# Capacitance roll-off of a leaky gate over a resistive channel

A gate of length $L$ and width $W$ covers a channel of sheet resistance $R$, which is contacted along both ends of the length. Per unit area, the insulator has the small-signal admittance $y=g+j\omega c$. With $A=WL$, the admittance between the gate and the joined contacts is

$$Y=A\,y\,\frac{\tanh k}{k},\qquad k=\frac L2\sqrt{R\,y}. \tag{1}$$

The parallel capacitance $C_m=\operatorname{Im}Y/\omega$ has the low-frequency limit

$$\frac{C_m(\omega\to0)}{A\,c}=\frac12\left(\frac{\tanh k_0}{k_0}+\frac1{\cosh^2k_0}\right),\qquad k_0=\frac L2\sqrt{R\,g}. \tag{2}$$

For $k_0>0$ both terms in the bracket are below 1, because $\tanh k_0<k_0$ and $\cosh k_0>1$. Leakage therefore lowers the capacitance even when the frequency tends to zero.

## Model and conventions

- Signals vary as $e^{j\omega t}$, and all voltages and currents below are complex amplitudes of small signals.
- The gate is an equipotential at $v_g$. Source and drain are both at zero signal potential, and their contact resistance is zero.
- $R>0$ is in ohms per square. The differential leakage conductance $g\ge0$ and the capacitance $c>0$ are per unit area. All three are constant along the channel and unaffected by the signal.
- Current in the channel flows along the length. It enters or leaves through the insulator and the two contacts, with no path to the substrate.
- Overlap and fringe capacitances are left out.

The function $\tanh(k)/k$ is even in $k$, so either sign of the square root gives the same admittance.

## Route 1: solve for the voltage along the channel

### The boundary-value problem

Let $x$ run from $-L/2$ to $L/2$, with $v(x)$ the channel potential and $u=v_g-v$ the voltage across the insulator. The channel current per unit width, counted positive towards $+x$, is

$$i=-\frac1R\frac{dv}{dx}=\frac1R\frac{du}{dx}.$$

The insulator feeds a current $yu$ per unit area into the channel. Charge conservation gives $di/dx=yu$, and hence

$$\frac{d^2u}{dx^2}=R\,y\,u,\qquad u(\pm L/2)=v_g.$$

With $\gamma=\sqrt{Ry}$, the general solution for $y\ne0$ is $u=a\cosh\gamma x+b\sinh\gamma x$. Adding and subtracting the two boundary conditions gives $a\cosh k=v_g$ and $b\sinh k=0$, where $k=\gamma L/2$.

The zeros of $\cosh k$ and $\sinh k$ lie at real $k^2\le0$. Here $k^2=L^2R(g+j\omega c)/4$ has a non-negative real part and is nonzero, so neither function vanishes. It follows that $b=0$ and

$$u(x)=v_g\,\frac{\cosh\gamma x}{\cosh k}. \tag{3}$$

### The terminal admittance

The gate current is the integral of the local insulator current:

$$I=W\int_{-L/2}^{L/2}y\,u\,dx=\frac{2Wy\,v_g}{\gamma}\tanh k.$$

Substituting $\gamma=2k/L$ and dividing by $v_g$ gives equation (1).

### The low-frequency capacitance

Regard $Y$ as a function of $y$. For $g>0$ it is analytic near $y=g$, with real value and real derivative there, so

$$Y(g+j\omega c)=Y(g)+j\omega c\,\frac{dY}{dy}\bigg|_{y=g}+O(\omega^2).$$

Thus $C_m(\omega\to0)=c\,dY/dy$ at $y=g$. Since $k\propto\sqrt y$, we have $dk/dy=k/(2y)$, and

$$\frac1A\frac{dY}{dy}=\frac{\tanh k}{k}+\frac k2\left(\frac{1}{k\cosh^2k}-\frac{\tanh k}{k^2}\right)
=\frac12\left(\frac{\tanh k}{k}+\frac1{\cosh^2k}\right).$$

Setting $k=k_0$ gives equation (2). For $g=0$, the series of equation (1) about $y=0$ starts with $Ay$, so the limit is $Ac$, which is also the limit of equation (2) as $k_0\to0$.

## Route 2: build the gate strip by strip

This route follows the terminal admittance as the gate grows. It solves for no voltage profile.

### The growth equation

The two contacts have equal potential and the structure is symmetric about its middle. No channel current crosses the middle, so the gate consists of two equal halves in parallel, each open at its inner end.

Let $P(\ell)$ be the admittance per unit width of a piece extending a distance $\ell$ from the middle, measured between the gate and its outer edge. Then $P(0)=0$ and $Y=2W\,P(L/2)$.

Add a strip of length $\delta$ at the outer edge. The old piece now reaches the contact through the extra resistance $R\delta$ (times unit width), and the strip adds the shunt admittance $y\delta$. To first order in $\delta$,

$$P(\ell+\delta)=\frac{P(\ell)}{1+R\,\delta\,P(\ell)}+y\,\delta .$$

Subtracting $P(\ell)$, dividing by $\delta$ and letting $\delta\to0$ gives

$$\frac{dP}{d\ell}=y-R\,P^2. \tag{4}$$

### The terminal admittance

Substitute $P=\sqrt{y/R}\,\tanh\theta$, with $\theta(0)=0$. Equation (4) becomes

$$\sqrt{\frac yR}\,\frac{1}{\cosh^2\theta}\,\frac{d\theta}{d\ell}=\frac{y}{\cosh^2\theta},$$

so $d\theta/d\ell=\sqrt{Ry}$ and $\theta=\sqrt{Ry}\,\ell$. The right side of equation (4) is a polynomial in $P$, so the solution with $P(0)=0$ is unique. At $\ell=L/2$ the angle $\theta$ equals $k$, and

$$Y=2W\sqrt{\frac yR}\,\tanh k.$$

Because $\sqrt{y/R}=y/\sqrt{Ry}=yL/(2k)$, this is equation (1).

### The low-frequency capacitance

Write $P=P_0+j\omega P_1+O(\omega^2)$ with real $P_0$ and $P_1$. The terms of order zero and one in equation (4) are

$$\frac{dP_0}{d\ell}=g-RP_0^2,\qquad \frac{dP_1}{d\ell}=c-2RP_0P_1.$$

For $g>0$ let $\beta=\sqrt{Rg}$. The first equation has the solution $RP_0=\beta\tanh\beta\ell$. Multiplying the second by $\cosh^2\beta\ell$ turns it into

$$\frac{d}{d\ell}\left(P_1\cosh^2\beta\ell\right)=c\,\cosh^2\beta\ell .$$

Integrating from $P_1(0)=0$ to $\ell=L/2$, where $\beta\ell=k_0$, gives

$$P_1(L/2)=\frac{c}{\cosh^2k_0}\int_0^{L/2}\cosh^2\beta s\,ds
=\frac{cL}{4}\left(\frac1{\cosh^2k_0}+\frac{\tanh k_0}{k_0}\right). \tag{5}$$

The capacitance is $2WP_1(L/2)$, which is equation (2). For $g=0$ the equations give $P_0=0$ and $P_1=c\ell$, hence a capacitance $Ac$.

## Reading the result

**Capacitance and conductance have different factors.** At zero frequency the conductance is $Ag\tanh(k_0)/k_0$. The capacitance has the smaller factor of equation (2), because $\sinh k_0\cosh k_0=\tfrac12\sinh2k_0>k_0$ implies $1/\cosh^2k_0<\tanh(k_0)/k_0$. Multiplying $Ac$ by $\tanh(k_0)/k_0$ would therefore overestimate $C_m$.

**The capacitance weights the voltage profile twice.** Comparing equation (5) with equation (3) at zero frequency shows that

$$C_m(\omega\to0)=Wc\int_{-L/2}^{L/2}\left(\frac{u}{v_g}\right)^2dx .$$

**The first correction grows as the square of the length.** With $\tanh(k)/k=1-k^2/3+O(k^4)$, equation (1) becomes

$$\frac YA=y-\frac{L^2R}{12}\,y^2+\dots$$

Its imaginary part gives $C_m/(Ac)=1-L^2Rg/6$ to this order. Its real part is $g-L^2R(g^2-\omega^2c^2)/12$, so resistive loss in the channel adds a conductance proportional to $\omega^2$.

## Worked example

Take a model silicon n-channel transistor with a gate length of 10 µm and an oxide 1.3 nm thick. The assumed relative permittivity of the oxide is 3.9, the assumed channel sheet resistance is 5000 Ω per square, and the assumed leakage conductance is 200 S/cm². The local capacitance is taken as that of the oxide alone:

$$c=\frac{\varepsilon_0\varepsilon_r}{t}.$$

This gives $c$ = 2.66 × 10⁻⁶ F/cm² and $k_0$ = 0.500. Equations (1) and (2) then yield the following ratios.

| Frequency | $C_m/(Ac)$ | $\operatorname{Re}Y/(Ag)$ |
|---|---|---|
| limit $\omega\to0$ | 0.855341 | 0.9242 |
| 1 MHz | 0.855302 | 0.9247 |
| 10 MHz | 0.851417 | 0.9676 |
| 100 MHz | 0.606722 | 3.6989 |

The capacitance falls from each row to the next. Going to lower frequency removes the part of the loss caused by $\omega c$, but the part caused by $g$ remains. At 100 MHz the conductance exceeds $Ag$ because of the loss in the channel.

Towards low frequency every curve levels off, but only the one without leakage reaches 1, and the plateau lies lower the larger $g$ is. The curves show $C_m/(Ac)$ from equation (1) against frequency for four leakage conductances, with $L$ = 10 µm, $R$ = 5000 Ω per square and the oxide capacitance $c$ held fixed. At the high-frequency end they draw together.

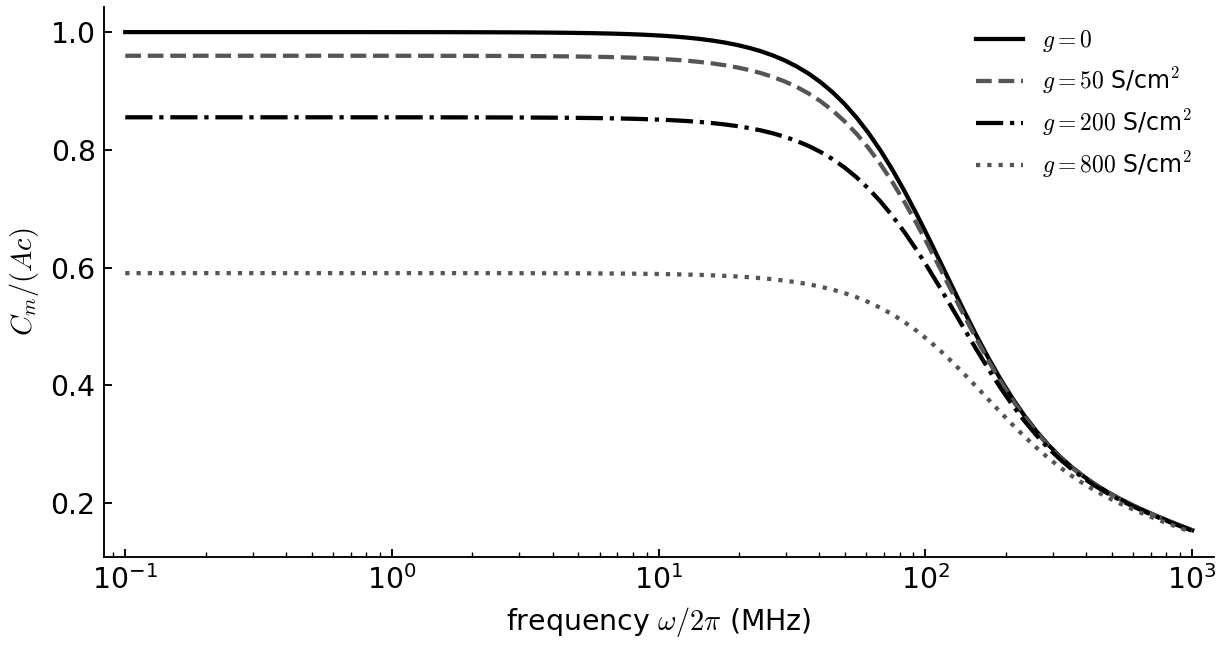

If the low-frequency capacitance were converted to a thickness by $t_{app}=\varepsilon_0\varepsilon_rA/C_m$, the model oxide would appear to be 1.52 nm thick. The capacitance deficit is 14.5 percent at the full gate length and 4.02 percent at half that length, with $R$, $g$ and $c$ unchanged.

## What each route assumes

**Both routes** use the linear model stated above. Its constants belong to one bias point, but a steady leakage current also flows along the channel. For a uniform steady leakage density $J$, the channel current per unit width at distance $x$ from the middle has magnitude $Jx$. The steady voltage between the middle and either contact is therefore

$$\Delta V=\int_0^{L/2}RJx\,dx=\frac{RJL^2}{8}.$$

For an assumed $J$ of 20 A/cm², the example has $\Delta V$ = 12.5 mV. The model takes $R$, $g$ and $c$ as unchanged across this voltage. It also drops the signal voltage that arises when the signal modulates $R$ while the steady current flows.

**Route 1** assumes a twice-differentiable voltage profile and uses the potentials at both contacts. Constant $R$ and $y$ make its differential equation one with constant coefficients. The symmetry of the profile comes out of the boundary conditions.

**Route 2** assumes from the start that the structure and its contact potentials are symmetric, so that the middle can be treated as an open end. It uses the rules for series and parallel admittances and a limit of thin strips. Equation (4) uses the local values of $R$ and $y$ at the added strip, so it also holds when they vary smoothly and symmetrically about the middle. Constancy enters when equation (4) is integrated to give the hyperbolic tangent.